Question: How much can a nearby semiconductor structure raise the local density of states, whatever its shape?

A point dipole emits at a vacuum wavelength of 600 nm. Next to it I may place one piece of a weakly absorbing semiconductor. I may carve it into any shape, but every part of it must stay behind a plane at distance d from the emitter. Is there an upper limit on the local density of states (LDOS) that holds for every such shape? What limit holds for the part that is radiated away? And how far above reach does the limit lie when the material is a dielectric with small loss?

Answer

Yes. The limit follows from energy conservation and the Cauchy–Schwarz inequality. With k = ω/c and susceptibility χ, its near-field form is

ρ/ρ₀ ≤ 1 + (|χ|²/Im χ) / (8(kd)³).

For the radiated part, the second term is divided by 4. The derivation below also gives a version with all retarded terms, and then a much lower ceiling for dielectrics in the quasi-static model.

PREMISES AND CONVENTIONS

Fields are complex amplitudes with time factor exp(−iωt), in SI units. An asterisk means complex conjugation, and powers are time averages.

The emitter is a dipole with real amplitude vector p, placed at the origin in vacuum. The structure fills a volume V. Its material is linear, local, isotropic, uniform and nonmagnetic, so its polarization is P = ε₀χE, with Im χ > 0. All of V lies in z ≥ d, and no point of V is farther than R from the emitter.

Write E = E₀ + Eₛ. Here E₀ is the field of the dipole in vacuum, and Eₛ is the field that P produces in vacuum. The symbol ‖A‖² means the integral of |A|² over V, and every integral ∫ runs over V unless stated otherwise.

The vacuum Green tensor G₀ is the outgoing solution of ∇×∇×G₀ − k²G₀ = Iδ. A dipole p then produces the field (k²/ε₀)G₀p. With G the corresponding tensor in the presence of the structure, the electric LDOS is

ρ = (2ω/πc²) Im Tr G(0,0).

The ratio ρ/ρ₀ is therefore the power delivered by the dipole, averaged over three perpendicular directions of p, divided by its power in vacuum. The radiated part ρ_rad/ρ₀ is the same average taken over the power that reaches infinity.

STEP 1. THE POWERS

A dipole carries the current −iωp. The power it delivers is −½ Re(current* · field), which gives

W_tot = (ω/2) Im[p·E(0)].

The structure absorbs the work done by the total field on its polarization current:

W_abs = (ω/2) Im ∫E*·P = (ω/2) ε₀ Im χ ‖E‖².

Since E = P/(ε₀χ), this can be written through P alone:

W_abs = (ω/2) a‖P‖², with a = Im χ/(ε₀|χ|²).

The polarization current, taken as a source in vacuum, delivers

W_sca = (ω/2) Im ∫P*·Eₛ ≥ 0.

The sign is fixed by Poynting's theorem. Vacuum absorbs nothing, so this power equals the outward flux of the field Eₛ through a distant sphere, and that flux is proportional to the integral of |Eₛ|² over the sphere.

Now insert E* = E₀* + Eₛ* into W_abs. Because Im(Eₛ*·P) = −Im(P*·Eₛ), the result is

W_abs = W_ext − W_sca, with W_ext = (ω/2) Im ∫E₀*·P.

Hence W_abs ≤ W_ext: absorption can't exceed extinction.

STEP 2. PASSIVITY LIMITS THE POLARIZATION

Written out, W_abs ≤ W_ext reads

a‖P‖² ≤ Im ∫E₀*·P.

By the Cauchy–Schwarz inequality the right side is at most ‖E₀‖‖P‖. Dividing by a‖P‖ gives

‖P‖ ≤ ‖E₀‖/a.

If P vanishes, the inequality holds trivially. The shape of V enters through ‖E₀‖ alone.

STEP 3. LIMIT ON THE TOTAL POWER

The structure changes the power of the dipole by

W_tot − W₀ = (ω/2) Im[p·Eₛ(0)].

The scattered field at the emitter is Eₛ(0) = (k²/ε₀)∫G₀(0,r)P(r). Reciprocity states that G₀(0,r) is the transpose of G₀(r,0). Moving G₀ onto p therefore produces the incident field:

W_tot − W₀ = (ω/2) Im ∫E₀·P.

This expression contains E₀, whereas extinction contains E₀*. The two powers differ in general, but Cauchy–Schwarz treats both alike because E₀ and E₀* have the same norm. With Step 2,

W_tot − W₀ ≤ (ω/2)‖E₀‖‖P‖ ≤ (ω/2)‖E₀‖²/a.

The scattered LDOS is thus bounded by |χ|²/Im χ times the integrated incident intensity, up to a prefactor that Step 5 supplies.

STEP 4. LIMIT ON THE RADIATED POWER

Energy that leaves the dipole is either absorbed or radiated, so W_rad = W_tot − W_abs. Let y = ‖P‖. From Steps 1 and 3,

W_rad − W₀ ≤ (ω/2)(‖E₀‖y − ay²).

The bracket is a downward parabola in y. Its maximum lies at y = ‖E₀‖/(2a), where it equals ‖E₀‖²/(4a). Therefore

W_rad − W₀ ≤ (ω/2)‖E₀‖²/(4a).

This is one quarter of the limit on W_tot − W₀. Larger polarization raises the power drawn from the dipole at most linearly, while absorption grows quadratically.

STEP 5. THE INCIDENT INTENSITY

The Green tensor is G₀ = (I + ∇∇/k²)f with f = exp(ikr)/(4πr). For a function of r alone,

∇∇f = f″ r̂r̂ + (f′/r)(I − r̂r̂).

The derivatives are

f′ = f(ik − 1/r),
f″ = f(−k² − 2ik/r + 2/r²).

With x = kr, the tensor has one eigenvalue along r̂ and two equal ones across it:

along: f(−2i/x + 2/x²),
across: f(1 + i/x − 1/x²).

Their squared magnitudes, without the factor |f|² = 1/(16π²r²), are

along: 4/x² + 4/x⁴,
across: (1 − 1/x²)² + 1/x² = 1 − 1/x² + 1/x⁴.

Adding the first and twice the second gives

Tr(G₀†G₀) = (1 + 1/x² + 3/x⁴)/(8π²r²).

The vacuum power W₀ needs the imaginary part of G₀ at the emitter. For the across eigenvalue it is k/(4π) times

sin x/x + cos x/x² − sin x/x³.

Expanding in small x, the terms 1/x² cancel and the limit is 1 − 1/2 + 1/6 = 2/3. The along eigenvalue has the same limit, −2(−1/2) + 2(−1/6) = 2/3. Each diagonal element of Im G₀(0,0) is therefore k/(6π), and

W₀ = (ω/2)(k²/ε₀)p² · k/(6π) = ωk³p²/(12πε₀).

The same element gives ρ₀ = ω²/(π²c³) from the definition of the LDOS.

Averaged over three perpendicular directions of p, the incident intensity is

⟨‖E₀‖²⟩ = (k⁴p²/(3ε₀²)) ∫Tr(G₀†G₀).

Insert this into the limit of Step 3 and divide by W₀. The numerical factor is (1/2)(1/3)(12π) = 2π, so

ρ/ρ₀ ≤ 1 + (|χ|²/Im χ) F_V,

F_V = 2πk ∫Tr(G₀†G₀) = (k/4π) ∫(1 + 1/x² + 3/x⁴)/r².

Step 4 gives in the same way

ρ_rad/ρ₀ ≤ 1 + (1/4)(|χ|²/Im χ) F_V.

These two inequalities contain no near-field approximation.

STEP 6. EVERY SHAPE BEHIND THE PLANE

The integrand of F_V is positive. Enlarging V to the whole region z ≥ d, r ≤ R can therefore only raise F_V, and the value for that region serves every permitted shape.

On a sphere of radius r > d around the emitter, the part with z ≥ d has cos θ ≥ d/r, hence solid angle 2π(1 − d/r). The volume element is 2π(1 − d/r)r² dr. With δ = kd and X = kR,

F_V ≤ F(δ,X) = ½ ∫ from δ to X of (1 − δ/x)(1 + 1/x² + 3/x⁴) dx.

The three terms integrate separately:

first: A = X − δ − δ ln(X/δ),
second: B = 1/(2δ) − 1/X + δ/(2X²),
third: C = 1/(4δ³) − 1/X³ + 3δ/(4X⁴).

Thus F = (A + B + C)/2. As δ → 0 at fixed X, the term 1/(4δ³) in C dominates and δ³F → 1/8. This is the near-field result:

ρ/ρ₀ ≤ 1 + (|χ|²/Im χ)/(8(kd)³),

ρ_rad/ρ₀ ≤ 1 + (|χ|²/Im χ)/(32(kd)³).

The term A grows without limit as R → ∞. That is why the retarded version needs a finite R, whereas the near-field term C stays finite for the whole half-space.

STEP 7. THE FACTOR 1/8 CAN'T BE LOWERED

Take the whole half-space z ≥ d filled with the material, in the quasi-static model, where fields derive from potentials. The method of images replaces the material by a dipole at distance 2d. Its component normal to the surface is βp_z and its parallel components are −βp_x and −βp_y, with

β = (ε − 1)/(ε + 1) = χ/(χ + 2), where ε = 1 + χ.

The field of this image at the emitter is 2βp/(4πε₀(2d)³) for a normal dipole and βp/(4πε₀(2d)³) for each parallel one. The average over directions is

⟨p·Eₛ(0)⟩ = (4/3) βp²/(32πε₀d³) = βp²/(24πε₀d³).

Multiplying the imaginary part by ω/2 and dividing by W₀ gives the scattered term of the flat surface:

Im β/(4(kd)³) = Im χ/(2|χ + 2|²(kd)³).

Divided by the near-field limit on the scattered term, this is the fraction

η = 4(Im χ)²/(|χ|²|χ + 2|²).

For Re χ = −2 the fraction becomes 4/(4 + (Im χ)²), which tends to 1 as Im χ → 0. A coefficient smaller than 1/8 would therefore be violated by a flat surface with Re χ = −2 and small enough loss.

STEP 8. WHY A DIELECTRIC STAYS FAR BELOW

Now let Re χ ≥ 0 and keep the quasi-static model, for a bounded structure of any shape. The scattered field is Eₛ = −∇φ, and there is no free charge in the structure, so

∇·(ε₀Eₛ + P) = 0.

Multiply by φ* and integrate by parts over all space. The surface term vanishes at infinity, because a bounded neutral body has φ falling at least as 1/r² and Eₛ at least as 1/r³. What remains is

ε₀S = −∫Eₛ*·P, where S is the integral of |Eₛ|² over all space.

With P = ε₀χE this becomes ∫Eₛ*·E = −S/χ. Its real part is

Re ∫Eₛ*·E = −S Re χ/|χ|² ≤ 0.

Now expand the norm of E₀ = E − Eₛ:

‖E₀‖² = ‖E‖² − 2 Re ∫Eₛ*·E + ‖Eₛ‖² ≥ ‖E‖².

The mean square field inside a dielectric structure thus can't exceed that of the incident field in the same volume. It follows that

W_abs ≤ (ω/2) ε₀ Im χ ‖E₀‖².

It remains to link absorption to the LDOS. Since S is real, ∫Eₛ*·P is real, and W_sca = 0 in this model. The static field E₀ of a real p is real too, so E₀ = E₀* and W_tot − W₀ = W_ext = W_abs. Compared with Step 3, the factor |χ|²/Im χ has been replaced by Im χ. The static field gives the near-field term of the incident intensity, hence

scattered part of ρ/ρ₀ ≤ Im χ/(8(kd)³) for Re χ ≥ 0, quasi-static.

The general limit on the scattered part exceeds this ceiling by the factor

|χ|²/(Im χ)² = 1 + (Re χ/Im χ)².

The cause can be read from the field. To reach ‖P‖ = ‖E₀‖/a, the structure needs an internal field with ‖E‖ = (|χ|/Im χ)‖E₀‖. Passivity alone permits that value, but the electrostatics of a dielectric holds ‖E‖ at or below ‖E₀‖. As Im χ → 0 at fixed Re χ > 0, the general limit diverges while the dielectric ceiling goes to zero.

NUMERICAL ILLUSTRATION

Take a model of a weakly absorbing semiconductor at 600 nm with the assumed relative permittivity ε = 15 + 0.2i. The structure stays behind a plane at d = 2 nm and within R = 10 nm of the emitter. All results below belong to this model.

The material factor follows from χ = ε − 1:

|χ|²/Im χ = 980.

The distance enters through kd = 0.0209. The near-field geometric factor is

1/(8(kd)³) = 1.361 × 10⁴.

The full factor with all retarded terms, from Step 6, is

F = 1.324 × 10⁴.

The full factor is the smaller of the two, because here the cut at R removes more than the retarded terms add. The simple near-field formula is therefore a valid upper limit for this geometry without any near-field approximation. It gives

ρ/ρ₀ ≤ 1.33 × 10⁷,

ρ_rad/ρ₀ ≤ 3.33 × 10⁶.

The quasi-static ceiling for a dielectric of any shape in the same region is

scattered part of ρ/ρ₀ ≤ 2720.

In the quasi-static model the general limit on the scattered part thus lies at least a factor of 4901 above what any shape can reach. Meeting it would take an internal field with ‖E‖/‖E₀‖ = 70.0, whereas this dielectric permits at most 1.

Im χ is varied in the plot at fixed Re χ = 14, d = 2 nm and a wavelength of 600 nm, which shows the general near-field limit on the scattered part of ρ/ρ₀, the quasi-static dielectric ceiling and the value for the flat surface of Step 7. Towards small loss the general limit rises while the other two curves fall, so the gap widens from both sides. Towards large loss the general limit and the ceiling merge, but the flat surface stays well below both.

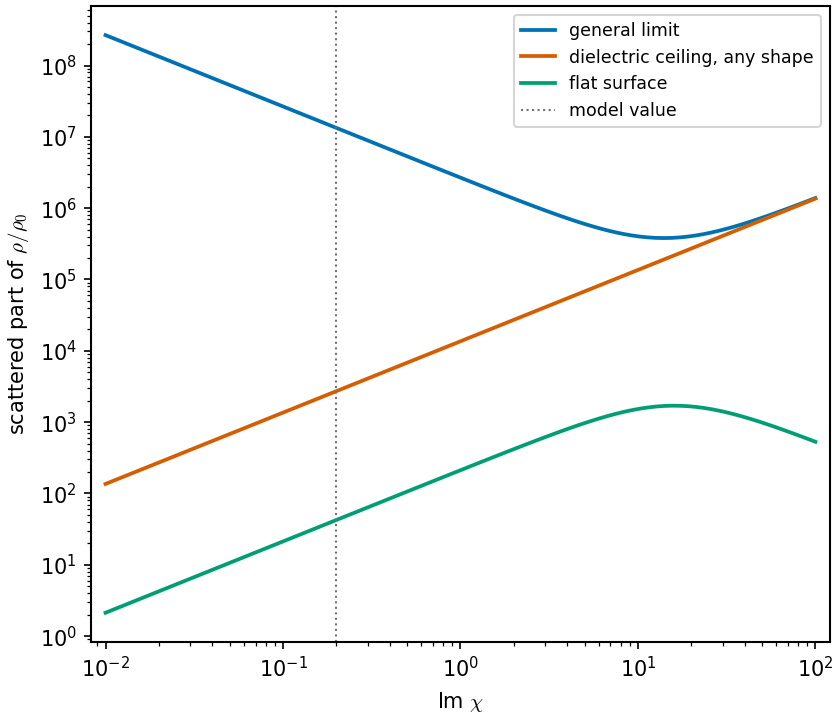

